\section*{Off-centre Li$^+$ in KTaO$_3$: a missing shell of sites}

\subsection*{Model and conventions}

A Li$^+$ ion on a K site of cubic KTaO$_3$ has six equivalent off-centre minima along $\langle100\rangle$. The model assumes twelve further minima along $\langle110\rangle$, higher in energy by $\Delta$. All eighteen sites are assumed to carry a dipole moment of the same magnitude $\mu$, directed along the displacement. The ion jumps from a $\langle100\rangle$ site to each of its four neighbouring $\langle110\rangle$ sites at rate $u$, and from a $\langle110\rangle$ site to each of its two neighbouring $\langle100\rangle$ sites at rate $v$. There are no other jumps. Detailed balance requires
\begin{equation}
r\equiv\frac{u}{v}=e^{-\Delta/k_BT}.
\end{equation}
The dipoles, of number density $N$, are classical and independent, the field is weak, and local-field corrections are left out. Fields vary as $e^{-i\omega t}$, SI units are used, and the dipolar permittivity is $\Delta\varepsilon=\varepsilon'+i\varepsilon''$, with $\varepsilon''>0$ for loss.

\subsection*{A wrong solution}

\textbf{This attempt is wrong.} It treats the $\langle110\rangle$ sites as mere points of passage. An ion that reaches one goes on to the other $\langle100\rangle$ neighbour with probability $1/2$, so the rate of each $90^\circ$ jump is taken as
\begin{equation}
w=\frac{u}{2}. \label{eq:w}
\end{equation}
The six occupations are then supposed to obey a closed equation,
\begin{equation}
\dot n_{z}=-4w\,n_{z}+w\,(n_{x}+n_{\bar x}+n_{y}+n_{\bar y}). \label{eq:closed}
\end{equation}
Subtracting the equation for $n_{\bar z}$ gives $\dot X=-4wX$ for $X=n_z-n_{\bar z}$, and hence a single Debye term:
\begin{equation}
\Delta\varepsilon=\frac{S}{1-i\omega\tau},\qquad \frac1\tau=4w=2u,\qquad S=\frac{N\mu^2}{3\varepsilon_0k_BT}\quad\text{(wrong rate)}.
\end{equation}

\subsection*{The symptom}

The rate $2u$ does not contain $v$. Let $v\to0$ at fixed $u$, and start the ion at $[001]$. It moves to one of the four $\langle110\rangle$ sites with a positive $z$ component and stays there. The mean moment tends to $\mu/\sqrt2$, whereas the attempt makes it decay to zero.

\subsection*{The faulty line}

The fault is equation~\eqref{eq:closed}, with $w$ from equation~\eqref{eq:w}. The branching probability is right, but the equation gives the ion no dwell time and no dipole moment on the $\langle110\rangle$ sites. In equilibrium these sites hold the fraction $12r/(6+12r)=2r/(1+2r)$ of the ions.

\subsection*{The mended derivation}

The jump matrix has cubic symmetry and the dipole moment transforms as $T_{1u}$, so only $T_{1u}$ modes are dielectrically active. The site occupations decompose as
\begin{align}
\langle100\rangle&:\ A_{1g}+E_g+T_{1u},\\
\langle110\rangle&:\ A_{1g}+E_g+T_{2g}+T_{1u}+T_{2u}.
\end{align}
The second shell adds a second $T_{1u}$ mode. Let $Y$ be the total occupation of the four $\langle110\rangle$ sites with positive $z$ component minus that of the four with negative $z$ component. The master equation gives
\begin{equation}
\frac{d}{dt}\begin{pmatrix}X\\Y\end{pmatrix}
=-\begin{pmatrix}4u&-v\\-4u&2v\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}.
\end{equation}
The matrix has trace $4u+2v$ and determinant $4uv$, so the relaxation rates are
\begin{equation}
\lambda_\pm=2u+v\pm\sqrt{4u^2+v^2}.
\end{equation}
As $v\to0$, $\lambda_-\to0$, which removes the symptom. As $v\to\infty$ at fixed $u$, $\lambda_-\to2u=4w$, the six-site result.

For the strengths, take $C(t)=\langle p_z(t)p_z(0)\rangle$. Weighting each initial site by its moment and its equilibrium probability gives
\begin{equation}
X(0)=2\mu P,\quad Y(0)=4\sqrt2\,\mu rP,\quad P=\frac{1}{6+12r},
\end{equation}
and $C=\mu X+\mu Y/\sqrt2$. Hence $C(0)=\mu^2/3$, and the initial decay rate is
\begin{equation}
\Gamma=-\frac{\dot C(0)}{C(0)}=\frac{4(2-\sqrt2)\,u}{1+2r}.
\end{equation}
Write $C(t)/C(0)=(1-g)e^{-\lambda_-t}+g\,e^{-\lambda_+t}$. Matching the initial slope fixes
\begin{equation}
g=\frac{\Gamma-\lambda_-}{\lambda_+-\lambda_-}.
\end{equation}
The fluctuation--dissipation theorem,
\begin{equation}
\Delta\varepsilon=\frac{N}{\varepsilon_0k_BT}\left[C(0)+i\omega\int_0^\infty C(t)e^{i\omega t}\,dt\right],
\end{equation}
then yields
\begin{equation}
\Delta\varepsilon=S\left[\frac{1-g}{1-i\omega/\lambda_-}+\frac{g}{1-i\omega/\lambda_+}\right].
\end{equation}
Cubic symmetry makes this response isotropic. The total strength is still $S$, because every site has the same $\mu$; the static permittivity therefore cannot expose the slip.

\subsection*{Size of the error}

Since $\lambda_+\lambda_-=4uv$, the attempt overestimates the slow rate by the factor
\begin{equation}
\frac{2u}{\lambda_-}=\frac{1+2r+\sqrt{1+4r^2}}{2}.
\end{equation}

Take $T=$ 300 K, Li on 1\% of the K sites, and the compiled lattice constant 3.9885 \AA\ of KTaO$_3$ (300 K; listed by Wikipedia), with one K site per cubic cell. Assumed parameters are $\Delta=$ 30 meV, $u=$ 10 ns$^{-1}$ and $\mu=ed$ with $d=$ 1 \AA. The model then gives:

\begin{center}
\begin{tabular}{lcc}
 & Attempt & Mended\\ \hline
Slow rate (ns$^{-1}$) & 20.0 & 14.3\\
Fast rate (ns$^{-1}$) & absent & 89.6\\
Fast share of strength (\%) & absent & 0.204\\
Total strength $S$ & 0.368 & 0.368\\
$\varepsilon''$ at $\omega=$ 5 ns$^{-1}$ & 0.0865 & 0.115
\end{tabular}
\end{center}

The $\langle110\rangle$ sites hold 38.5\% of the ions. The attempt's rate is too large by a factor of 1.40, and its loss at the stated frequency is too small by 24.6\%. The fast mode has a small share of the strength, yet the slow rate is $\lambda_-$, not $2u$.

The limit $\lambda_-\to2u$ for $v\to\infty$ at fixed $u$ is illustrated by plotting both rates against $\Delta$, with $T=$ 300 K and $u=$ 10 ns$^{-1}$ held fixed, so that $v=u/r$ grows with $\Delta$. The mended rate lies well below the attempt's when the two kinds of site are close in energy, and approaches it as $\Delta$ rises and the $\langle110\rangle$ sites empty.

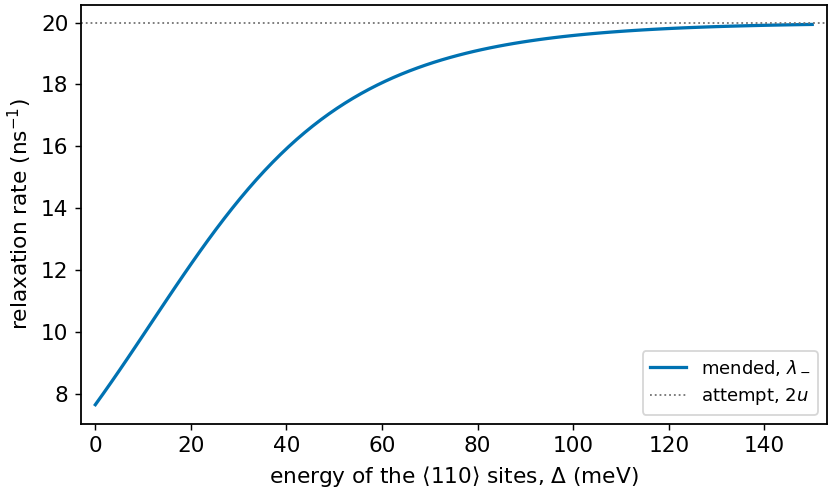

